# Schottky condition and similarity law for a diffusion-controlled column

I want the electron temperature of a long cylindrical discharge from particle balance alone, and I want to see which combination of gas density and radius fixes it.

## Conventions and premises

$T_e$ and $T_i$ are temperatures in energy units, so $T_i$ stands for Boltzmann's constant times the kelvin temperature. The elementary charge is $e>0$, the column radius is $R$, the neutral density is $n_g$, and $r$ is the distance from the axis. My premises are these.

1. The column is steady and quasineutral, with singly charged positive ions and electrons of common density $n(r)$. Nothing but the electric potential varies along the axis, and the axial field is uniform.
2. Both species obey drift-diffusion laws with the Einstein relations $D_i=\mu_iT_i/e$ and $D_e=\mu_eT_e/e$. The mobilities do not depend on the field. At given gas temperature $n_g\mu_i=M$ is a constant of the gas, and $n_g\mu_e$ is a function of $T_e$.
3. $T_e$, $n_g$ and the gas temperature $T_g$ are uniform, and $T_i=k_BT_g$.
4. Electrons are Maxwellian at every plasma density. They ionise ground-state atoms in a single collision, with the atoms treated as at rest. There is no loss of charge in the volume.
5. The density vanishes at the wall, $n(R)=0$. I replace this premise further down to see what depends on it.

## Step 1: the radial fluxes are equal

Each ionisation makes one ion and one electron, so both species have the same source $\nu n$, where $\nu$ is the ionisation frequency per electron. With $\Gamma_i$ and $\Gamma_e$ the radial fluxes, the steady continuity equations are

$$\frac1r\frac{d}{dr}(r\Gamma_i)=\nu n,\qquad \frac1r\frac{d}{dr}(r\Gamma_e)=\nu n .$$

The axial fluxes do not vary along the axis and drop out. Subtracting gives $r(\Gamma_i-\Gamma_e)=\text{const}$. Fluxes are finite on the axis, so the constant is zero and $\Gamma_i=\Gamma_e=\Gamma$ at every radius.

## Step 2: the ambipolar coefficient

The flux laws with radial field $E$ are

$$\Gamma=n\mu_iE-D_i\frac{dn}{dr},\qquad \Gamma=-n\mu_eE-D_e\frac{dn}{dr}.$$

Equating them fixes the field:

$$E=\frac{D_i-D_e}{\mu_i+\mu_e}\,\frac1n\frac{dn}{dr}.$$

I put this into the ion law and collect terms:

$$\Gamma=\frac{\mu_i(D_i-D_e)-D_i(\mu_i+\mu_e)}{\mu_i+\mu_e}\frac{dn}{dr}=-D_a\frac{dn}{dr},\qquad D_a=\frac{\mu_iD_e+\mu_eD_i}{\mu_i+\mu_e}.$$

The Einstein relations turn the coefficient into

$$D_a=\frac{\mu_i\mu_e}{\mu_i+\mu_e}\,\frac{T_e+T_i}{e}.$$

Both mobilities carry a factor $1/n_g$, and so does the combination $\mu_i\mu_e/(\mu_i+\mu_e)$. Hence at fixed $T_e$ and $T_g$ the product

$$\mathcal D(T_e)=n_gD_a$$

does not contain $n_g$. From here on I take the limit $\mu_i/\mu_e\to0$, in which

$$\mathcal D(T_e)=M\,\frac{T_e+T_i}{e}.$$

The proportionality $D_a\propto1/n_g$ is therefore one at fixed electron temperature. $D_a$ itself rises with $T_e$, and I have to carry that dependence along when I solve for $T_e$.

## Step 3: the eigenvalue problem

With uniform $D_a$ the ion balance becomes

$$\frac1r\frac{d}{dr}\left(r\frac{dn}{dr}\right)+k^2n=0,\qquad k^2=\frac{\nu}{D_a}.$$

This is Bessel's equation of order zero in the variable $kr$. Its general solution is $AJ_0(kr)+BY_0(kr)$. The function $Y_0$ diverges logarithmically on the axis, so a finite density requires $B=0$, and

$$n(r)=n_0J_0(kr),$$

where $n_0$ is the density on the axis.

The wall condition demands $J_0(kR)=0$ for $n_0\neq0$. I need to choose among the zeros. A zero of $J_0$ at positive argument is simple: if function and slope vanished together there, the second-order equation would force the function to vanish identically. $J_0$ therefore changes sign at its first zero $j$. If $kR$ were a later zero, the density would be negative just outside $r=j/k<R$. A positive density inside the column leaves $kR=j$, with $j=$ 2.405. This gives the Schottky condition

$$\boxed{\;\nu=D_a\left(\frac{j}{R}\right)^2\;}$$

An integral balance tests the factors. Per unit length, the ionisation rate is

$$\int_0^R\nu n\,2\pi r\,dr=2\pi\nu n_0R^2\,\frac{J_1(j)}{j},$$

because $\int_0^1xJ_0(jx)\,dx=J_1(j)/j$. The wall loss per unit length is

$$2\pi R\,\Gamma(R)=2\pi R\,D_an_0\,\frac jR\,J_1(j),$$

because $J_0'=-J_1$. Setting the two equal returns $\nu=D_aj^2/R^2$.

The axial density $n_0$ has cancelled. The balance is linear and homogeneous in $n$, so every multiple of a solution is a solution, and particle balance leaves $n_0$ free.

The same profile shows what happens off balance. If I hold $T_e$ fixed and add $\partial n/\partial t$ to both continuity equations, $n=n_0e^{st}J_0(jr/R)$ is a solution with

$$s=\nu-D_a\left(\frac jR\right)^2 .$$

This mode grows when ionisation exceeds the diffusion loss and decays when it falls short. The Schottky condition is the case $s=0$.

## Step 4: the similarity law

Single-step ionisation means $\nu=n_gK(T_e)$. The rate coefficient $K$ is the average of cross-section times speed over the Maxwellian, so for a given gas it depends on $T_e$ alone. I insert this and $D_a=\mathcal D/n_g$ into the Schottky condition:

$$n_gK(T_e)=\frac{\mathcal D(T_e)}{n_g}\,\frac{j^2}{R^2}.$$

Multiplying by $n_g/\mathcal D$ and collecting the density with the radius gives

$$\boxed{\;\frac{K(T_e)}{\mathcal D(T_e)}=\left(\frac{j}{n_gR}\right)^2\;}$$

The left side is a function of $T_e$ for a given gas and gas temperature. The right side contains $n_gR$ and a pure number. Neither side contains the plasma density. What remains to be shown is that the equation has one root.

## Step 5: one temperature for each value of $n_gR$

For this I need a cross-section. I take one that rises linearly from the ionisation threshold $U$:

$$\sigma(\varepsilon)=a(\varepsilon-U)\quad(\varepsilon>U),\qquad \sigma=0\quad(\varepsilon\le U).$$

With electron mass $m$ and energy $\varepsilon=mv^2/2$, I have $v^3dv=2\varepsilon\,d\varepsilon/m^2$. The Maxwellian average is then

$$K=4\pi\left(\frac{m}{2\pi T_e}\right)^{3/2}\int_0^\infty\sigma v^3e^{-mv^2/2T_e}dv
=\sqrt{\frac{8}{\pi m}}\;T_e^{-3/2}\int_U^\infty a(\varepsilon-U)\,\varepsilon\,e^{-\varepsilon/T_e}d\varepsilon .$$

The shift $\varepsilon=U+q$ makes the integral elementary:

$$\int_0^\infty q(q+U)e^{-(q+U)/T_e}dq=e^{-U/T_e}\left(2T_e^3+UT_e^2\right).$$

So

$$K(T_e)=a\sqrt{\frac{8T_e}{\pi m}}\,(U+2T_e)\,e^{-U/T_e}.$$

Now I take the logarithmic slope of the left side of the similarity law:

$$S\equiv\frac{d\ln(K/\mathcal D)}{d\ln T_e}=\frac12+\frac{2T_e}{U+2T_e}+\frac{U}{T_e}-\frac{T_e}{T_e+T_i}.$$

The last fraction is below one for $T_i>0$. With $u=U/T_e$ this gives the bound

$$S>-\frac12+\frac{2}{u+2}+u .$$

The right side equals $1/2$ at $u=0$. Its derivative, $1-2/(u+2)^2$, is at least $1/2$ for $u\ge0$. Hence $S>1/2$ at every temperature, and $K/\mathcal D$ increases strictly with $T_e$.

It tends to zero as $T_e\to0$, through the exponential, and it grows without bound as $\sqrt{T_e}$ when $T_e\to\infty$. It therefore takes each positive value once. For this class of cross-sections $T_e$ is a single-valued function of $n_gR$.

Differentiating the logarithm of the similarity law gives the sensitivity:

$$S\,d\ln T_e=-2\,d\ln(n_gR)\quad\Longrightarrow\quad\frac{d\ln T_e}{d\ln(n_gR)}=-\frac2S<0 .$$

A wider or denser column runs at a lower electron temperature. At fixed $T_g$ the ideal-gas law $n_g=p/(k_BT_g)$ makes $pR$ an equivalent variable. If $T_g$ changes at fixed $pR$, then $n_gR$ changes.

## Step 6: what the single-step premise does

To see where plasma density would come back, I add a two-step channel. Suppose excited atoms are produced at the rate $n_gK_xn$ and destroyed locally at a fixed frequency $\nu_x$. Their density is $n_gK_xn/\nu_x$. If electrons ionise them with rate coefficient $K_s$, the added source is $\beta n^2$ with $\beta=n_gK_xK_s/\nu_x>0$. The balance becomes

$$D_a\frac1r\frac{d}{dr}\left(r\frac{dn}{dr}\right)+\nu n+\beta n^2=0 .$$

I multiply by $r\,w(r)$ with $w=J_0(jr/R)$ and integrate from the axis to the wall. Two integrations by parts move the derivatives onto $w$. The boundary terms vanish because $n$ and $w$ are both zero at $R$, and because of the factor $r$ on the axis. Since $(rw')'=-(j/R)^2rw$, I get

$$\nu=D_a\left(\frac jR\right)^2-\beta\,\frac{\int_0^Rn^2w\,r\,dr}{\int_0^Rn\,w\,r\,dr}.$$

The last quotient is positive for a positive density. So $\nu/D_a$ lies below $(j/R)^2$, and by the monotonicity of $K/\mathcal D$ the temperature is lower than in the single-step column.

To first order in $\beta$ I may use $n=n_0w$ in the quotient. It then equals $c\,n_0$ with $c=$ 0.723. The axial density has entered the condition for $T_e$. Its absence from the boxed law thus rests on the single-step premise.

## Step 7: what the wall premise does

Instead of $n(R)=0$ I now prescribe a finite speed at the edge, $\Gamma(R)=n(R)\,u_s$, with $u_s=\sqrt{T_e/m_i}$ and ion mass $m_i$. The profile is still $n_0J_0(kr)$. With $x=kR$ the edge condition reads

$$D_akJ_1(x)=u_sJ_0(x)\quad\Longrightarrow\quad\frac{xJ_1(x)}{J_0(x)}=\frac{u_sR}{D_a}=\frac{(n_gR)\,u_s(T_e)}{\mathcal D(T_e)} .$$

From $k^2=\nu/D_a$ I also have

$$x^2=(n_gR)^2\,\frac{K(T_e)}{\mathcal D(T_e)} .$$

Gas density and radius again enter through their product alone, and $n_0$ is absent. The similarity variable survives the change of wall condition.

The direction of the shift follows too. A density that is positive up to and including the edge requires $x<j$. Then $K/\mathcal D$ is smaller than the Schottky value at the same $n_gR$, and so is $T_e$.

## Numerical illustration: a column of 0.5 cm radius at 3 Torr

The process gas in the column is helium. For its coefficients I use a model gas with round assumed parameters, so the results are the model's:

- gas temperature 300 K (assumed);
- ionisation threshold $U=$ 25 eV (assumed);
- cross-section slope $a=$ 10⁻¹⁸ cm²/eV (assumed);
- ion mobility times gas density $M=$ 3 × 10²⁰ cm⁻¹ V⁻¹ s⁻¹ (assumed).

The ideal-gas law gives $n_g=$ 9.66 × 10¹⁶ cm⁻³, and so $n_gR=$ 4.83 × 10¹⁶ cm⁻². The ion temperature is $T_i=$ 0.0259 eV.

I solve the similarity law

$$\frac{e\,a\sqrt{8T_e/\pi m}\,(U+2T_e)\,e^{-U/T_e}}{M(T_e+T_i)}=\left(\frac{j}{n_gR}\right)^2$$

for its one root and find

$$T_e=T_\ast,$$

with $T_\ast=$ **3.407 eV**. At this temperature the two sides of the Schottky condition are built from

- $K=$ 2.55 × 10⁻¹² cm³/s, which gives $\nu=n_gK=$ 2.47 × 10⁵ s⁻¹;
- $D_a=$ 1.07 × 10⁴ cm²/s, which gives $D_a(j/R)^2=$ 2.47 × 10⁵ s⁻¹.

The logarithmic slope is $S=$ 7.06, so $d\ln T_e/d\ln(n_gR)=$ −0.283. Solving afresh with $n_gR$ doubled gives 2.848 eV. Solving with the radius four times larger and the gas density four times smaller returns $T_\ast$.

With the finite edge speed of Step 7 and an ion mass of 4 amu, the temperature is 3.384 eV. In this model the condition $n(R)=0$ therefore raises $T_e$ by 0.66 percent over its value with the finite edge speed. No plasma density was needed for any of these temperatures.

The plot below shows $T_e$ against $n_gR$ for both wall conditions, with the model gas held at 300 K and an ion mass of 4 amu; the vertical line marks the column calculated here. Both curves fall as $n_gR$ grows. The finite edge speed gives the lower temperature, and the gap between the curves widens towards small $n_gR$.

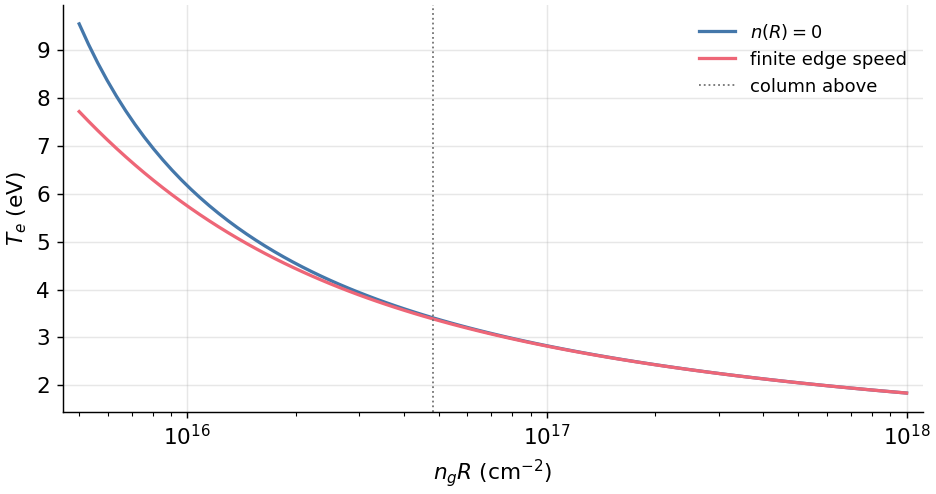

